# How a chelant lowers the dissolution potential of a metal

**Conventions.** A pure metal M stands in a bath containing its ion M$^{n+}$, with electrode reaction

$$\mathrm{M}^{n+}+n\,e^-\rightleftharpoons \mathrm{M(s)} .$$

Potentials are reduction potentials against one fixed reference, with no difference in junction potential between baths. Square brackets, and the totals $C_M$ and $C_L$, denote concentrations divided by $c^\circ=1$ mol/L, so they are pure numbers. Ionic charges are omitted where they play no part.

**Premises.** All baths compared share one temperature $T$ and one ionic medium, in which activity coefficients are constant. These coefficients are absorbed into the formal potential $E^{\circ\prime}$ and the equilibrium constants. Dissolved metal occurs as M and as the mononuclear complexes ML$_j$, $j=1,\dots,N$, where L is the fully deprotonated ligand. Hydroxo, protonated and polynuclear complexes are excluded. All dissolved species are in equilibrium with one another.

## Problem 1. Where is the dissolved metal?

The cumulative stability constants are

$$\beta_j=\frac{[\mathrm{ML}_j]}{[\mathrm M][\mathrm L]^j}.$$

Express the free metal concentration through the total $C_M$ and the free ligand concentration $[\mathrm L]$.

**Predict first.** If ligand is added while $C_M$ stays fixed, which way must $[\mathrm M]$ move?

### Solution

Each complex holds one metal ion, so the metal balance counts every species once:

$$C_M=[\mathrm M]+\sum_{j=1}^{N}[\mathrm{ML}_j]=[\mathrm M]\Big(1+\sum_{j=1}^{N}\beta_j[\mathrm L]^j\Big).$$

Name the bracket $\alpha$:

$$\alpha=1+\sum_{j=1}^{N}\beta_j[\mathrm L]^j,\qquad [\mathrm M]=\frac{C_M}{\alpha}.$$

Every term of the sum is positive, so $\alpha>1$ as soon as ligand is present, and $[\mathrm M]$ falls. The share of the metal bound in ML$_j$ is

$$f_j=\frac{\beta_j[\mathrm L]^j}{\alpha},\qquad f_0=\frac1\alpha,\qquad \sum_{j=0}^{N}f_j=1 .$$

These shares depend on $[\mathrm L]$ and the constants. The total $C_M$ cancels from them.

## Problem 2. From free metal to potential

Bath 0 has no ligand. Bath L has the same total $C_M$ and a free ligand concentration $[\mathrm L]$. Find the difference $\Delta E=E_L-E_0$ of their reversible potentials.

**Predict first.** The Nernst equation contains a logarithm of $[\mathrm M]$. Will $C_M$ survive in the difference?

### Solution

The pure solid has unit activity, so the Nernst equation reads

$$E=E^{\circ\prime}+\frac{RT}{nF}\ln[\mathrm M].$$

In bath 0 all dissolved metal is free, hence $[\mathrm M]=C_M$. In bath L, Problem 1 gives $[\mathrm M]=C_M/\alpha$. Subtraction removes both $E^{\circ\prime}$ and $C_M$:

$$\boxed{\;\Delta E=-\frac{RT}{nF}\ln\Big(1+\sum_{j=1}^{N}\beta_j[\mathrm L]^j\Big)\;}$$

The reversible potential is lowered, because $\alpha>1$.

**Now turn the question round.** Suppose the metal is held at one potential and must be in equilibrium with each bath. How do the two dissolved totals compare?

Equal potential means equal $[\mathrm M]$. The total in the bath with ligand is $\alpha[\mathrm M]$ and the total in the bath without it is $[\mathrm M]$. The ligand therefore multiplies the equilibrium amount of dissolved metal by $\alpha$. The same factor that lowers the potential at fixed total raises the total at fixed potential.

## Problem 3. Does it matter which species is reduced?

One may write the electrode reaction with a complex instead of the free ion:

$$\mathrm{ML}_j+n\,e^-\rightleftharpoons \mathrm{M(s)}+j\,\mathrm L .$$

Find its formal potential $E_j^{\circ\prime}$ and the reversible potential it predicts.

**Predict first.** Will a bath with several complexes have several reversible potentials?

### Solution

Split the reaction into two steps. Dissociation of ML$_j$ into M and $j$ L has standard Gibbs energy $+RT\ln\beta_j$. Reduction of M has $-nFE^{\circ\prime}$. Their sum must equal $-nFE_j^{\circ\prime}$, so

$$E_j^{\circ\prime}=E^{\circ\prime}-\frac{RT}{nF}\ln\beta_j .$$

The Nernst equation of the new couple is

$$E=E_j^{\circ\prime}+\frac{RT}{nF}\ln\frac{[\mathrm{ML}_j]}{[\mathrm L]^j}.$$

Insert $[\mathrm{ML}_j]=\beta_j[\mathrm M][\mathrm L]^j$. The factor $[\mathrm L]^j$ cancels, and $\ln\beta_j$ cancels against the term in $E_j^{\circ\prime}$:

$$E=E^{\circ\prime}+\frac{RT}{nF}\ln[\mathrm M].$$

Every couple gives the same reversible potential. The sum in $\alpha$ thus enters once, through the metal balance. Adding separate shifts for the separate complexes would count it wrongly.

## Problem 4. How steep is the shift?

Find the slope of $\Delta E$ against $\ln[\mathrm L]$, and decide whether it grows or shrinks as ligand is added.

**Predict first.** When nearly all metal sits in ML$_N$, what slope should remain?

### Solution

Differentiate $\ln\alpha$. Since $d[\mathrm L]^j/d\ln[\mathrm L]=j[\mathrm L]^j$,

$$\frac{d\ln\alpha}{d\ln[\mathrm L]}=\frac{\sum_j j\beta_j[\mathrm L]^j}{\alpha}=\sum_{j=0}^{N}jf_j\equiv\bar n .$$

Here $\bar n$ is the mean number of ligands per dissolved metal ion. The slope is therefore

$$\frac{d\Delta E}{d\ln[\mathrm L]}=-\frac{RT}{nF}\,\bar n .$$

**Pause.** Is $\bar n$ itself a rising function of $[\mathrm L]$?

From $f_j=\beta_j[\mathrm L]^j/\alpha$ follows $df_j/d\ln[\mathrm L]=(j-\bar n)f_j$. Multiplying by $j$ and summing gives

$$\frac{d\bar n}{d\ln[\mathrm L]}=\sum_j j^2f_j-\bar n^2=\sum_j(j-\bar n)^2f_j\equiv v .$$

The variance $v$ is positive, because free and bound metal are both present. So $\bar n$ rises, from 0 at vanishing ligand to $N$ in the limit of large $[\mathrm L]$. The slope steepens from zero towards $-NRT/nF$, which answers the opening question.

Integration leads back to the shift. At $[\mathrm L]=0$ the shift is zero, hence

$$\Delta E=-\frac{RT}{nF}\int_0^{[\mathrm L]}\frac{\bar n(x)}{x}\,dx .$$

The integrand stays finite at $x=0$, since $\bar n$ starts as $\beta_1x$.

## Problem 5. What does the bath pH do?

Let the ligand take up three protons, with acid constants

$$K_1=\frac{[\mathrm H][\mathrm{H_2L}]}{[\mathrm{H_3L}]},\quad K_2=\frac{[\mathrm H][\mathrm{HL}]}{[\mathrm{H_2L}]},\quad K_3=\frac{[\mathrm H][\mathrm L]}{[\mathrm{HL}]},$$

and let $\mathrm{pH}=-\log_{10}[\mathrm H]$. The ligand not bound to metal has total concentration $U$. Find $[\mathrm L]$ from $U$ and the pH, and then the pH slope of $\Delta E$ at fixed $U$.

**Predict first.** The stability constants were defined with L. May the concentration of HL be added to $[\mathrm L]$ in the boxed formula?

### Solution

It may not, because $\beta_j$ multiplies powers of the concentration of L alone. Working upward from L through the acid constants,

$$U=[\mathrm L]+[\mathrm{HL}]+[\mathrm{H_2L}]+[\mathrm{H_3L}]=[\mathrm L]\,P,$$

$$P=1+\frac{[\mathrm H]}{K_3}+\frac{[\mathrm H]^2}{K_2K_3}+\frac{[\mathrm H]^3}{K_1K_2K_3}.$$

Thus $[\mathrm L]=U/P$. The polynomial $P$ plays the same part for protons on the ligand as $\alpha$ plays for ligands on the metal.

**Use the likeness.** What must the logarithmic slope of $P$ be?

By the argument of Problem 4 it is the mean number of protons on an unbound ligand:

$$\bar h=\frac{d\ln P}{d\ln[\mathrm H]}=\frac1P\left(\frac{[\mathrm H]}{K_3}+\frac{2[\mathrm H]^2}{K_2K_3}+\frac{3[\mathrm H]^3}{K_1K_2K_3}\right).$$

Since $d\ln[\mathrm H]=-\ln10\;d\mathrm{pH}$, at fixed $U$

$$\frac{d\ln[\mathrm L]}{d\mathrm{pH}}=\bar h\ln10,\qquad \left(\frac{\partial\Delta E}{\partial\mathrm{pH}}\right)_U=-\frac{RT\ln10}{nF}\,\bar n\,\bar h .$$

Raising the pH frees the ligand of protons and lowers the potential. The effect needs both factors: ligands on the metal and protons on the unbound ligand.

## Problem 6. The metal uses up ligand

A bath is prepared with a total ligand concentration $C_L$, not with a chosen $U$. Find the equation for $[\mathrm L]$, show that it has one positive solution, enclose that solution, and correct the pH slope.

**Predict first.** Each dissolved metal ion carries $\bar n$ ligands on average. Which term is missing from $U=[\mathrm L]P$ if the total is wanted?

### Solution

The bound ligand is $C_M\bar n$, so

$$C_L=[\mathrm L]\,P+C_M\,\bar n([\mathrm L]).$$

At fixed pH both terms on the right rise with $[\mathrm L]$. Their sum starts at zero and grows without bound, so it equals $C_L$ at one positive value.

**Enclose it.** Which inequalities does $\bar n$ obey?

The free metal share is positive, so $0<\bar n<N$. If $C_L>NC_M$, this gives

$$\frac{C_L-NC_M}{P}<[\mathrm L]<\frac{C_L}{P}.$$

Because $\alpha$ rises with $[\mathrm L]$, the two ends also enclose the shift.

For $N=2$, multiplication of the balance by $\alpha$ gives a cubic:

$$P\beta_2[\mathrm L]^3+\big(P\beta_1-C_L\beta_2+2C_M\beta_2\big)[\mathrm L]^2+\big(P-C_L\beta_1+C_M\beta_1\big)[\mathrm L]-C_L=0 .$$

For the pH slope, differentiate the ligand balance at fixed $C_L$ and $C_M$, with $U=[\mathrm L]P$:

$$U\,(d\ln[\mathrm L]+d\ln P)+C_M\,v\,d\ln[\mathrm L]=0 .$$

Insert $d\ln P=-\bar h\ln10\;d\mathrm{pH}$ and solve for $d\ln[\mathrm L]$. Then

$$\left(\frac{\partial\Delta E}{\partial\mathrm{pH}}\right)_{C_L,C_M}=-\frac{RT\ln10}{nF}\,\bar n\,\bar h\,\frac{U}{U+C_Mv}.$$

The last fraction is below 1. Ligand released from its protons is partly captured by the metal, which damps the response of $[\mathrm L]$.

## Problem 7. Cobalt(II) with citrate

A model cleaning bath for a cobalt line contains 1 mol/m³ dissolved Co(II) and 20 mol/m³ total citrate at 298.15 K. Let L be Cit$^{3-}$ and let the complexes be CoCit$^-$ and CoCit$_2^{4-}$. The assumed constants are $\log_{10}\beta_1$ = 5 and $\log_{10}\beta_2$ = 8. The assumed acid exponents, $\mathrm pK_i=-\log_{10}K_i$, are 3, 4.5 and 6 for $i=1,2,3$. Find the potential shift at pH 4, 6 and 8.

**Predict first.** Which of the three baths has the lowest reversible potential, and which responds most strongly to a small change of pH?

### Solution

Here $n=2$, and the scale of the shift is $RT/2F$ = 12.8 mV. Division by $c^\circ$ gives $C_M$ = 0.00100 and $C_L$ = 0.0200.

Start with the enclosure at pH 4. The proton polynomial is $P$ = 449, so $[\mathrm L]$ lies between 4.01 × 10⁻⁵ and 4.46 × 10⁻⁵. The shift must lie between −21.11 mV and −22.26 mV.

Solving the ligand balance for each pH, and inserting $[\mathrm L]$ in $\alpha=1+\beta_1[\mathrm L]+\beta_2[\mathrm L]^2$, gives:

| pH | $[\mathrm L]$ | $\bar n$ | $\bar h$ | $\alpha$ | $\Delta E$ (mV) | slope (mV per pH unit) |
|---|---|---|---|---|---|---|
| 4 | 4.27 × 10⁻⁵ | 0.850 | 1.84 | 5.45 | −21.8 | −45.9 |
| 6 | 0.00891 | 1.90 | 0.523 | 8830 | −117 | −29.3 |
| 8 | 0.0179 | 1.95 | 0.00991 | 3.37 × 10⁴ | −134 | −0.569 |

The slope column uses the last formula of Problem 6. The bath at pH 8 has the lowest potential. The bath at pH 4 responds most strongly: its $\bar n$ is the smallest of the three, but its unbound citrate carries the most protons, and the product $\bar n\bar h$ decides.

**Test a tempting shortcut.** What happens if total citrate is put in place of $[\mathrm L]$?

The formula then returns −137 mV at every pH. At pH 4 this overstates the lowering by 115 mV, since most of the citrate there is protonated. The concentration in the result is that of free Cit$^{3-}$ at the bath pH.

## Problem 8. When does the shift turn deposition into dissolution?

The cobalt line of Problem 7 is held at a potential $V_h$ = 50 mV below the reversible potential of the citrate-free bath with the same dissolved cobalt. In which of the three baths is dissolution favoured? At which pH does the direction change?

**Predict first.** Compare $V_h$ with the shifts in the table before calculating a Gibbs energy.

### Solution

Raising the electrode potential lowers the energy of electrons in the metal, which favours their release into it. For dissolution at a held potential $E_h$,

$$\Delta G_{\mathrm{diss}}=-nF(E_h-E_L).$$

With $E_h=E_0-V_h$ and $E_L=E_0+\Delta E$, this becomes

$$\Delta G_{\mathrm{diss}}=nF(V_h+\Delta E).$$

Dissolution is favoured when $\Delta E<-V_h$. The values are 5.45 kJ/mol at pH 4, −12.9 kJ/mol at pH 6 and −16.2 kJ/mol at pH 8. Deposition is favoured in the first bath and dissolution in the other two.

**Work backwards.** At the turning point $\Delta E=-V_h$. Which quantity is fixed first?

The boxed result fixes $\alpha$:

$$\alpha^*=\exp\!\left(\frac{nFV_h}{RT}\right),$$

which is 49.0 here. The quadratic $\beta_2[\mathrm L]^2+\beta_1[\mathrm L]+1=\alpha^*$ has the positive root

$$[\mathrm L]^*=\frac{-\beta_1+\sqrt{\beta_1^2+4\beta_2(\alpha^*-1)}}{2\beta_2},$$

equal to 3.55 × 10⁻⁴. The mean ligand number is then $\bar n^*$ = 1.24, and the ligand balance gives the required proton polynomial:

$$P^*=\frac{C_L-C_M\bar n^*}{[\mathrm L]^*},$$

equal to 52.9. Since $P$ rises steadily with $[\mathrm H]$, one pH fits this value: pH 4.56.

Below this pH the model bath favours deposition at the held potential, and above it dissolution. The direction follows from Problem 6: at fixed totals, a higher pH raises free Cit$^{3-}$, raises $\alpha$, and lowers the reversible potential.

The reversible potential of the citrate bath is compared with the held potential in the plot of both against pH, measured from $E_0$, with dissolved cobalt fixed at 1 mol/m³, total citrate at 20 mol/m³, the temperature at 298.15 K and $V_h$ at 50 mV. The curve falls through the held potential at pH 4.56, with deposition favoured to the left of the crossing and dissolution to the right, and it levels off at high pH.

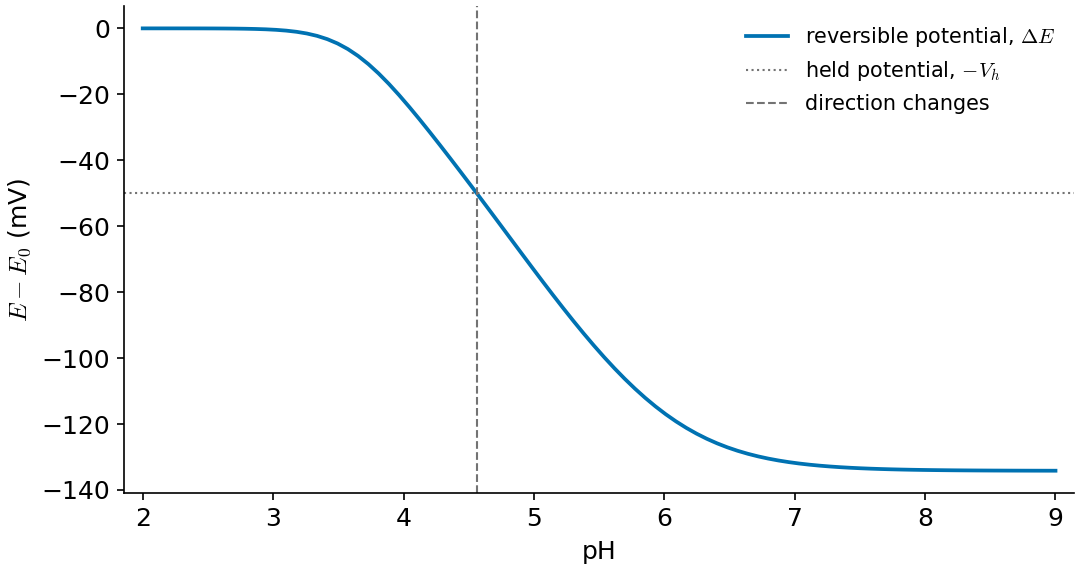

